# Barrier raising by a thin counter-doped surface layer

A thin p-type layer between a metal and n-type silicon can move the top of the electron barrier from the interface into the semiconductor. The height gained follows from two integrations of Poisson's equation. The case treated is a boron-doped epitaxial silicon cap between platinum silicide (PtSi) and n-type silicon.

## Premises and conventions

The coordinate $x$ points from the metal into the semiconductor, with the PtSi/Si interface at $x=0$. The cap fills $0<x<a$, and n-type silicon fills $x>a$. All quantities depend on $x$ alone. Energies are counted from the Fermi level of the metal, and $q>0$ is the elementary charge.

1. The cap has a uniform net acceptor density $N_A$, fully ionised, and is fully depleted of mobile carriers.
2. The n-type silicon has a uniform net donor density $N_D$, fully ionised. It is depleted over a thickness $w>0$, measured from $x=a$, and is neutral and field-free beyond $x=a+w$.
3. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is the same in both layers, and there is no sheet charge at $x=a$.
4. The conduction band edge follows the electrostatic potential $\psi$: $E_C(x)=\text{const}-q\psi(x)$, with the same constant in both layers.
5. At the interface $E_C(0)=\Phi_0$, a fixed value independent of cap doping and bias.
6. The image force is left out. The electron barrier seen from the metal is therefore the maximum of $E_C(x)$.

The charge density is

$$
\rho(x)=\begin{cases}-qN_A, & 0<x<a\\ +qN_D, & a<x<a+w\\ 0, & x>a+w.\end{cases}
$$

## Step 1: the slope of the band edge

Poisson's equation reads $\psi''=-\rho/\varepsilon$. With $E_C=\text{const}-q\psi$ it becomes

$$
\frac{d^2E_C}{dx^2}=\frac{q\rho}{\varepsilon}.
$$

The band edge is thus curved downward in the cap and upward in the depleted n-type silicon.

The slope vanishes at $x=a+w$. Integrating from there back to a point in the n-type silicon gives

$$
\frac{dE_C}{dx}=-\frac{q^2N_D}{\varepsilon}(a+w-x),\qquad a\le x\le a+w .
$$

At $x=a$ this equals $-q^2N_Dw/\varepsilon$. The slope is continuous there, because the permittivity is uniform and there is no sheet charge. In the cap the second derivative is $-q^2N_A/\varepsilon$, so integrating from $x=a$ back to $x$ adds $q^2N_A(a-x)/\varepsilon$:

$$
\frac{dE_C}{dx}=\frac{q^2}{\varepsilon}\left[N_A(a-x)-N_Dw\right],\qquad 0\le x\le a .
$$

## Step 2: when the maximum lies inside

At the interface the slope is

$$
\left.\frac{dE_C}{dx}\right|_{0}=\frac{q^2}{\varepsilon}\left(N_Aa-N_Dw\right).
$$

Two cases follow.

- **If $N_Aa\le N_Dw$**, the slope is zero or negative at $x=0$. It decreases with $x$ in the cap and is negative in the depleted n-type silicon. The maximum of $E_C$ is then at the interface, and the barrier is $\Phi_0$.
- **If $N_Aa>N_Dw$**, the band edge first rises. Its slope passes through zero at

$$
x_m=a-\frac{N_D}{N_A}w .
$$

In the second case $0<x_m<a$, so the zero lies in the cap. The slope is positive before $x_m$ and negative from $x_m$ to the depletion edge. The point $x_m$ is therefore the maximum of the whole profile.

In terms of charge, the acceptors between $x_m$ and $a$ balance the depleted donors. The remaining acceptors, between the interface and $x_m$, are balanced by positive charge on the metal. The field of this second pair raises the barrier.

## Step 3: the height gained

Since $N_Aa-N_Dw=N_Ax_m$, the slope in the cap is $q^2N_A(x_m-x)/\varepsilon$. The rise above the interface value is

$$
\Delta\Phi=E_C(x_m)-\Phi_0
=\frac{q^2N_A}{\varepsilon}\int_0^{x_m}(x_m-x)\,dx
=\frac{q^2N_Ax_m^2}{2\varepsilon}.
$$

Inserting $x_m$ gives the result:

$$
\boxed{\;\Delta\Phi=\frac{q^2\left(N_Aa-N_Dw\right)^2}{2\varepsilon N_A},\qquad N_Aa>N_Dw\;}
$$

The barrier is $\Phi_0+\Delta\Phi$.

## Step 4: the depletion width

The thickness $w$ follows from the drop of the band edge across the two layers. Let $\xi$ be the distance from the Fermi level to the conduction band edge in the neutral n-type silicon. Let $V$ be the voltage across the junction, positive in the forward direction, which lifts the electron Fermi level of the neutral region by $qV$. The band edge there lies at $\xi+qV$, and the drop from the interface to the neutral region is

$$
U=\Phi_0-\xi-qV .
$$

The range $U>0$ is assumed. Integrating the two slopes over their layers gives

$$
\int_0^a\frac{dE_C}{dx}dx=\frac{q^2}{\varepsilon}\left(\frac{N_Aa^2}{2}-N_Daw\right),\qquad
\int_a^{a+w}\frac{dE_C}{dx}dx=-\frac{q^2N_Dw^2}{2\varepsilon}.
$$

Their sum is $-U$, hence

$$
U=\frac{q^2}{\varepsilon}\left(\frac{N_Dw^2}{2}+N_Daw-\frac{N_Aa^2}{2}\right).
$$

Multiplying by $2\varepsilon/(q^2N_D)$ and completing the square yields

$$
(a+w)^2=\frac{2\varepsilon U}{q^2N_D}+\left(1+\frac{N_A}{N_D}\right)a^2 .
$$

The root with $w>0$ is

$$
w=-a+\sqrt{\frac{2\varepsilon U}{q^2N_D}+\left(1+\frac{N_A}{N_D}\right)a^2}.
$$

## Step 5: the minimum cap thickness

The condition $N_Dw<N_Aa$ is equivalent to $a+w<a(1+N_A/N_D)$. Both sides are positive, so they may be squared. With the expression for $(a+w)^2$ this becomes

$$
\frac{2\varepsilon U}{q^2N_D}<a^2\left(1+\frac{N_A}{N_D}\right)\frac{N_A}{N_D}.
$$

Solving for $a$ gives the thickness above which the maximum moves inside:

$$
a>a_c=\sqrt{\frac{2\varepsilon U N_D}{q^2N_A(N_A+N_D)}} .
$$

## Step 6: the effect of bias

The raised barrier depends on voltage through $w$. From $\Delta\Phi=q^2N_Ax_m^2/(2\varepsilon)$ and $dx_m/dw=-N_D/N_A$,

$$
\frac{d\Delta\Phi}{dw}=-\frac{q^2N_Dx_m}{\varepsilon}.
$$

The relation between $U$ and $w$ gives $dU/dw=q^2N_D(a+w)/\varepsilon$. Dividing the two derivatives and using $dU=-q\,dV$,

$$
\frac{d\Delta\Phi}{d(qV)}=\frac{x_m}{a+w}.
$$

Forward bias therefore increases the barrier, and reverse bias lowers it, as long as $a>a_c$ and the premises hold.

## Numerical illustration: boron-doped cap under PtSi

Take a cap of thickness 10 nm with $N_A$ = 2 × 10¹⁸ cm$^{-3}$ on n-type silicon with $N_D$ = 10¹⁶ cm$^{-3}$, at 300 K and zero bias. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute), and its band gap is $E_g$ = 1.12 eV (compiled value, Wing 2021).

Three parameters are assumed: the interface barrier $\Phi_0$ = 0.85 eV, the effective density of states of the conduction band $N_C$ = 3 × 10¹⁹ cm$^{-3}$, and that of the valence band $N_V$ = 2 × 10¹⁹ cm$^{-3}$. The results below are those of this model junction.

With Boltzmann statistics in the neutral region, $\xi=k_BT\ln(N_C/N_D)$. The formulas above then give, in order:

| Quantity | Value |
|---|---|
| $\xi$ | 0.207 eV |
| $U=\Phi_0-\xi$ | 0.643 eV |
| Minimum cap thickness $a_c$ | 1.44 nm |
| Depleted thickness $w$ | 311 nm |
| Acceptors per area $N_Aa$ | 2.00 × 10¹² cm$^{-2}$ |
| Depleted donors per area $N_Dw$ | 3.11 × 10¹¹ cm$^{-2}$ |
| Position of the maximum $x_m$ | 8.44 nm |
| Barrier raising $\Delta\Phi$ | 0.110 eV |
| Barrier $\Phi_0+\Delta\Phi$ | 0.960 eV |

The cap is thicker than $a_c$, so the maximum lies inside it.

The band edge rises above $\Phi_0$ inside the caps of 10 nm and 5 nm, but falls from the interface onward for the cap of 1 nm, which is thinner than $a_c$. The curves show $E_C(x)$ near the interface for these three thicknesses at zero bias, with $N_A$ = 2 × 10¹⁸ cm$^{-3}$, $N_D$ = 10¹⁶ cm$^{-3}$ and the other parameters held at the values above.

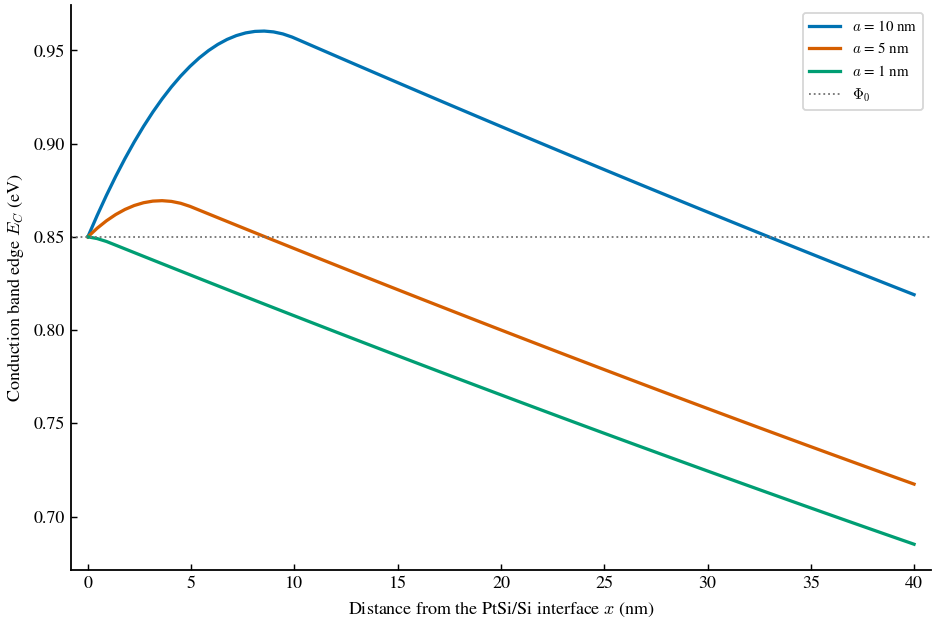

The premise of a cap depleted of holes can be tested with this profile. At zero bias the Fermi level is flat, and the valence band edge runs parallel to $E_C$. The hole density is therefore largest at $x_m$, where Boltzmann statistics give

$$
p_m=N_V\exp\left(-\frac{E_g-\Phi_0-\Delta\Phi}{k_BT}\right).
$$

Its value is 4.14 × 10¹⁶ cm$^{-3}$, which is 0.021 of $N_A$. On the calculated profile, the hole charge left out is at most this fraction of the acceptor charge at any point of the cap.

The bias coefficient $x_m/(a+w)$ is 0.0263. Around zero bias, each millivolt of forward voltage thus raises the barrier by 0.0263 meV to first order.